FERMI LEVEL AGAINST SHEET DENSITY IN A TRIANGULAR WELL, AND THE OFFSET Δd

1. System and conventions

A field-effect transistor has a gate on a wide-gap barrier of thickness d, and below the barrier a channel that holds a sheet of electrons. The coordinate x points from the gate into the channel. The gate lies at x = −d, the interface between barrier and channel at x = 0.

Symbols:
q is the elementary charge, taken positive; an electron carries −q.
n is the number of channel electrons per unit area.
m is the effective mass in the channel.
ε_s and ε_b are the permittivities of channel and barrier.
k is the Boltzmann constant and T the temperature.
V_G is the gate voltage relative to the channel.
E_F is the Fermi level of the channel electrons.
E_i, with i = 0, 1, …, is the bottom of subband i.

E_F and E_i are measured from the conduction-band edge on the channel side of the interface. This edge is the bottom of the well.

Premises:
(P1) The barrier contains fixed charge of density qN(x) and no mobile charge. The interface carries no sheet charge.
(P2) The electric field vanishes deep in the channel, and the electrons are the channel's sole charge.
(P3) For the subband levels, the well is a linear potential energy qFx at x > 0, with an infinitely high wall at x = 0. F is the field on the channel side of the interface.
(P4) The channel has one isotropic parabolic valley with twofold spin degeneracy, and its electrons are in thermal equilibrium at T.
(P5) Two subbands, i = 0 and i = 1, are kept. A subband is called occupied if it holds electrons at temperature T; E_F may lie below its bottom.

Self-consistency has a definite meaning here: the field F follows from n, the levels follow from F, and E_F must then reproduce the same n.

2. Results

Field and levels:

F = qn/ε_s   (1)

E_i = z_i [ħ²(qF)²/(2m)]^(1/3), z_i = [(3π/2)(i + 3/4)]^(2/3)   (2)

Hence E_i = γ_i n^(2/3), with γ_i = z_i [ħ²/(2m)]^(1/3) (q²/ε_s)^(2/3).

Sheet density, with g = m/(πħ²):

n = g kT Σ_i ln{1 + exp[(E_F − E_i)/(kT)]}   (3)

Fermi level for two subbands, with p_i = exp[−E_i/(kT)] and S = exp[n/(g kT)]:

E_F = kT ln{ [√((p₀ − p₁)² + 4p₀p₁S) − p₀ − p₁] / (2p₀p₁) }   (4)

Slope, with f_i = 1/{1 + exp[(E_i − E_F)/(kT)]}:

dE_F/dn = 1/[g(f₀ + f₁)] + [2/(3n)] (f₀E₀ + f₁E₁)/(f₀ + f₁)   (5)

Let a be this slope at a chosen density n_A, and let E_F ≈ E_F0 + an be the tangent there. Then

Δd = ε_b a/q²   (6)

n = ε_b (V_G − V_T)/[q(d + Δd)], V_T = V_off + E_F0/q   (7)

where V_off is a constant set by the barrier and defined in section 3. The gate capacitance per unit area, C_g = q dn/dV_G, obeys

1/C_g = d/ε_b + (1/q²) dE_F/dn   (8)

At n_A this equals (d + Δd)/ε_b. Two permittivities enter: that of the channel sets the field in the well, and that of the barrier converts the slope into an equivalent barrier thickness.

3. Proof: field and gate equation

Apply Gauss's law between the plane x = 0⁺ and a plane deep in the channel. The charge per unit area between them is −qn, and the displacement at the deep plane is zero by (P2). The displacement at the interface is therefore

ε_s F = qn,

which is (1). The positive sign means that the field points into the channel. The band edge of an electron rises along the field, so the electrons are held against the interface.

By (P1) the displacement is continuous at x = 0 and equals qn on the barrier side too. At a point x in the barrier it is smaller by the fixed charge between x and 0:

D(x) = qn − q ∫ₓ⁰ N(x′) dx′.

The band edge obeys dE_c/dx = q D/ε_b in the barrier. Integration from −d to 0 gives

E_c(0⁻) − E_c(−d) = q²nd/ε_b − (q²/ε_b) ∫₋d⁰ dx ∫ₓ⁰ N(x′) dx′.

In the double integral, a given x′ is counted for every x between −d and x′, an interval of length x′ + d. Exchanging the order of integration turns the last term into −qV_P, where

V_P = (q/ε_b) ∫₋d⁰ N(x′)(x′ + d) dx′.

The two band edges on the left also follow from the energy reference. Let ΔE_c be the upward step of the conduction band from channel to barrier, and qφ_B the height of the barrier's band edge above the gate's Fermi level. Then E_c(0⁻) = ΔE_c. The gate's Fermi level lies at E_F − qV_G, because a positive gate voltage lowers electron energies in the gate. Thus E_c(−d) = E_F − qV_G + qφ_B. Inserting both,

ΔE_c − E_F + qV_G − qφ_B = q²nd/ε_b − qV_P.

With the constant V_off = φ_B − ΔE_c/q − V_P this becomes the gate equation

V_G − V_off = qnd/ε_b + E_F/q.   (9)

The first term on the right is the channel charge's contribution to the voltage across the barrier. The second is the channel's Fermi level relative to the bottom of the well, divided by q.

4. Proof: subband levels

By (P3) the motion along x obeys

−[ħ²/(2m)] ψ″ + qFxψ = Eψ, ψ(0) = 0, ψ → 0 for x → ∞.

Introduce the length ℓ = [ħ²/(2mqF)]^(1/3) and the variable s = [x − E/(qF)]/ℓ. Since ħ²/(2mℓ²) = qFℓ, both terms carry the same factor, and the equation reduces to d²ψ/ds² = sψ. Its solution that decays at large s is the Airy function Ai(s). The wall then requires

Ai(−z) = 0, z = E/(qFℓ).

For large z the leading asymptotic form is

Ai(−z) ≈ π^(−1/2) z^(−1/4) sin[(2/3)z^(3/2) + π/4].

The phase exceeds π/4 for positive z, so the zeros of the sine occur at phases (i + 1)π with i = 0, 1, …. Hence (2/3)z^(3/2) = (i + 3/4)π, which gives the z_i in (2). The energy unit is

qFℓ = [ħ²(qF)²/(2m)]^(1/3),

and (2) follows. Substituting (1) gives E_i = γ_i n^(2/3).

The leading form is used here for the two lowest zeros. It gives z₀ = 2.320 and z₁ = 4.082; a numerical solution of Ai(−z) = 0 gives 2.338 and 4.088.

5. Proof: sheet density

Motion parallel to the interface adds ħ²K²/(2m) to E_i, where K is the in-plane wave number. Per unit area and with two spin states, the number of states with wave number below K is

2πK²/(2π)² = K²/(2π) = m(E − E_i)/(πħ²).

Its derivative with respect to E is g = m/(πħ²), independent of energy above the subband bottom. The density in subband i is therefore

n_i = g ∫ dE / {1 + exp[(E − E_F)/(kT)]}, taken from E_i to ∞.

The function −kT ln{1 + exp[(E_F − E)/(kT)]} is an antiderivative of the Fermi function. It vanishes at the upper limit, so

n_i = g kT ln{1 + exp[(E_F − E_i)/(kT)]}.

The sum over subbands is (3).

6. Proof: Fermi level in closed form

Keep two subbands and set U = exp[E_F/(kT)]. Dividing (3) by g kT and taking the exponential turns the sum of logarithms into a product:

(1 + p₀U)(1 + p₁U) = S.

This is a quadratic equation,

p₀p₁U² + (p₀ + p₁)U + 1 − S = 0.

For n > 0, S exceeds 1. The product of the two roots, (1 − S)/(p₀p₁), is then negative, so exactly one root is positive. Because U is an exponential, that root is the required one. The discriminant is

(p₀ + p₁)² − 4p₀p₁(1 − S) = (p₀ − p₁)² + 4p₀p₁S.

Taking the positive root and its logarithm gives (4). The levels in p₀ and p₁ are already functions of n through (1) and (2), so (4) is the self-consistent E_F(n) and needs no iteration.

As n → 0, both levels tend to zero and S tends to 1. Then U tends to zero and E_F to −∞. The intercept E_F0 of a tangent taken at finite density is therefore not the Fermi level of an empty channel.

7. Proof: slope

Differentiate (3) with respect to n, letting the levels move with the density. The derivative of kT ln{1 + exp[(E_F − E_i)/(kT)]} with respect to E_F − E_i is f_i. Hence

1 = g Σ_i f_i (dE_F/dn − dE_i/dn).

Since E_i is proportional to n^(2/3),

dE_i/dn = 2E_i/(3n).

Solving for dE_F/dn gives (5). Both terms in (5) are positive, so E_F rises with n throughout the model.

The first term is the cost of filling states in fixed subbands. The second arises because added electrons raise the field and with it the levels. It also has a geometrical meaning. If z_i is a zero of Ai(−z), the Hellmann–Feynman theorem gives the mean distance of an electron in subband i from the interface:

x_i = dE_i/d(qF) = 2E_i/(3qF).

With qF = q²n/ε_s, the contribution of the second term to Δd is

(ε_b/ε_s)(f₀x₀ + f₁x₁)/(f₀ + f₁).

This is a weighted mean distance of the electrons from the interface, converted to the barrier's permittivity. With the asymptotic z_i of (2), the same expression holds if x_i denotes 2E_i/(3qF).

8. Proof: offset and capacitance

Insert the tangent E_F ≈ E_F0 + an into (9):

V_G − V_off − E_F0/q = qn (d/ε_b + a/q²).

The bracket equals (d + Δd)/ε_b if Δd = ε_b a/q². This proves (6), and solving for n proves (7). The linearised Fermi level thus has two effects: its slope adds Δd to the barrier thickness, and its intercept shifts the threshold from V_off to V_T.

For the capacitance no linearisation is required. Differentiate (9) with respect to n and divide by q:

(1/q) dV_G/dn = d/ε_b + (1/q²) dE_F/dn.

The left side is 1/C_g, which proves (8). At n_A the derivative equals a, and (8) becomes C_g = ε_b/(d + Δd).

9. When the Fermi level reaches the second subband

For T → 0, the quantity kT ln{1 + exp[(E_F − E_i)/(kT)]} tends to E_F − E_i if this is positive, and to zero otherwise. While the first subband alone is filled, E_F = E₀ + n/g. The Fermi level reaches E₁ when

n/g = E₁ − E₀ = (γ₁ − γ₀) n^(2/3).

The left side grows faster with n than the right. There is thus one crossing density, and the second subband is filled above it:

n* = g³(γ₁ − γ₀)³ = g³(z₁ − z₀)³ [ħ²/(2m)] (q²/ε_s)².   (10)

At finite temperature, (3) gives each subband a nonzero population, also below n*.

10. Illustration: an In₀.₅₃Ga₀.₄₇As channel with two occupied subbands

The conditions are T = 300 K, n_A = 2 × 10¹² cm⁻² and d = 15 nm. The model parameters are assumed: an effective mass of 0.04 free-electron masses, a relative permittivity of 14 for the channel and one of 12.5 for the barrier. The results belong to this model of the channel.

Field and levels. Equation (1) gives F = 2.59 × 10⁷ V/m. Equation (2) then gives E₀ = 200 meV and E₁ = 351 meV.

Fermi level. The density of states is g = 1.67 × 10¹³ eV⁻¹ cm⁻², and kT = 25.9 meV. Equation (4) gives

E_F = 314 meV.

This lies below E₁, so the second subband is filled by thermal excitation. It holds 4.54 percent of the electrons. At the same E_F, a third subband from (2) would hold a density equal to 0.043 percent of n_A; it is left out under (P5). The zero-temperature crossing density (10) is n* = 4.06 × 10¹² cm⁻², which is above n_A.

Slope. The occupations at the subband bottoms are f₀ = 0.988 and f₁ = 0.189. Equation (5) gives

a = 1.25 × 10⁻¹³ eV cm².

The tangent's intercept is E_F0 = E_F − an_A = 62.6 meV.

Comparison of equation (4) with the tangent:
At n = 1.00 × 10¹² cm⁻²: E_F = 178 meV, tangent 188 meV.
At n = 2 × 10¹² cm⁻²: both give 314 meV.
At n = 3.00 × 10¹² cm⁻²: E_F = 433 meV, tangent 439 meV.

Sheet density n is varied in the figure, which shows E_F from (4) and its tangent at n_A for T = 300 K, an effective mass of 0.04 free-electron masses and a relative channel permittivity of 14. The tangent stays close to E_F around n_A and lies above it on both sides. Towards low density E_F drops steeply, while the tangent runs to its finite intercept E_F0.

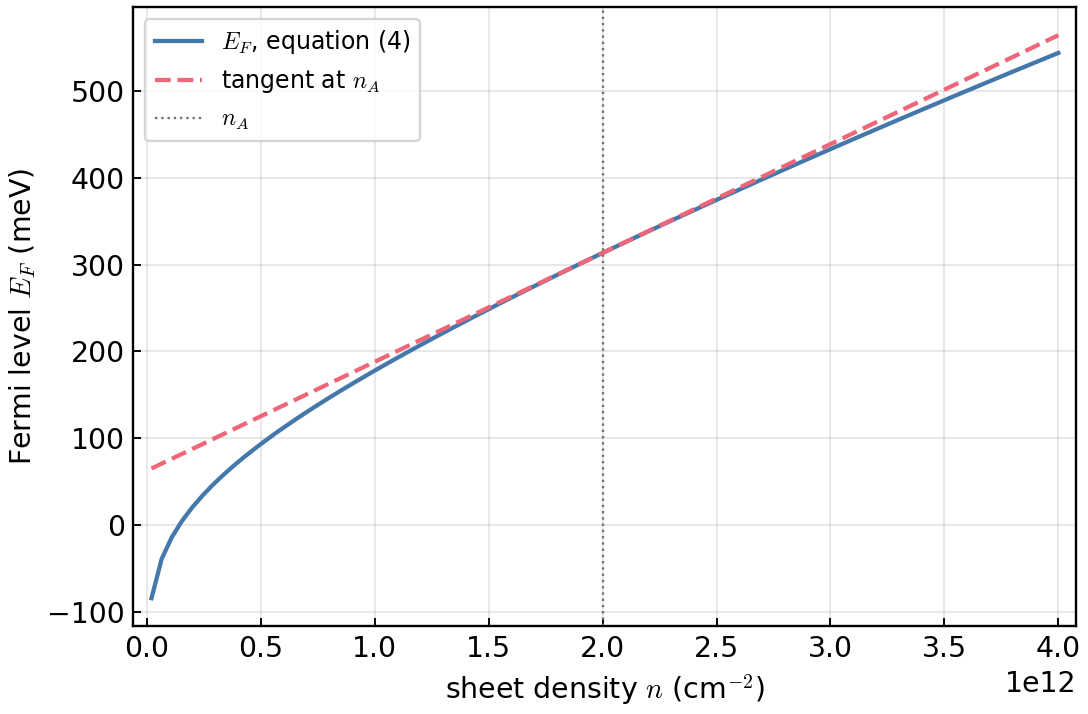

Offset. Equation (6) gives

Δd = 8.67 nm.

Of this, 3.51 nm comes from filling states, and 5.16 nm from the rise of the levels with the field. The second part is the larger.

Gate control. The effective thickness d + Δd is 23.7 nm, and the capacitance at n_A is

C_g = 4.68 mF/m².

The barrier alone would give ε_b/d = 7.38 mF/m². The Fermi level's motion thus reduces the capacitance to 63.4 percent of the barrier value. By (9), the gate voltage needed for n_A is V_G − V_off = 0.748 V, of which 0.314 V is the Fermi-level term. The linear law (7) returns the same total at n_A, with a threshold shift V_T − V_off = 0.0626 V.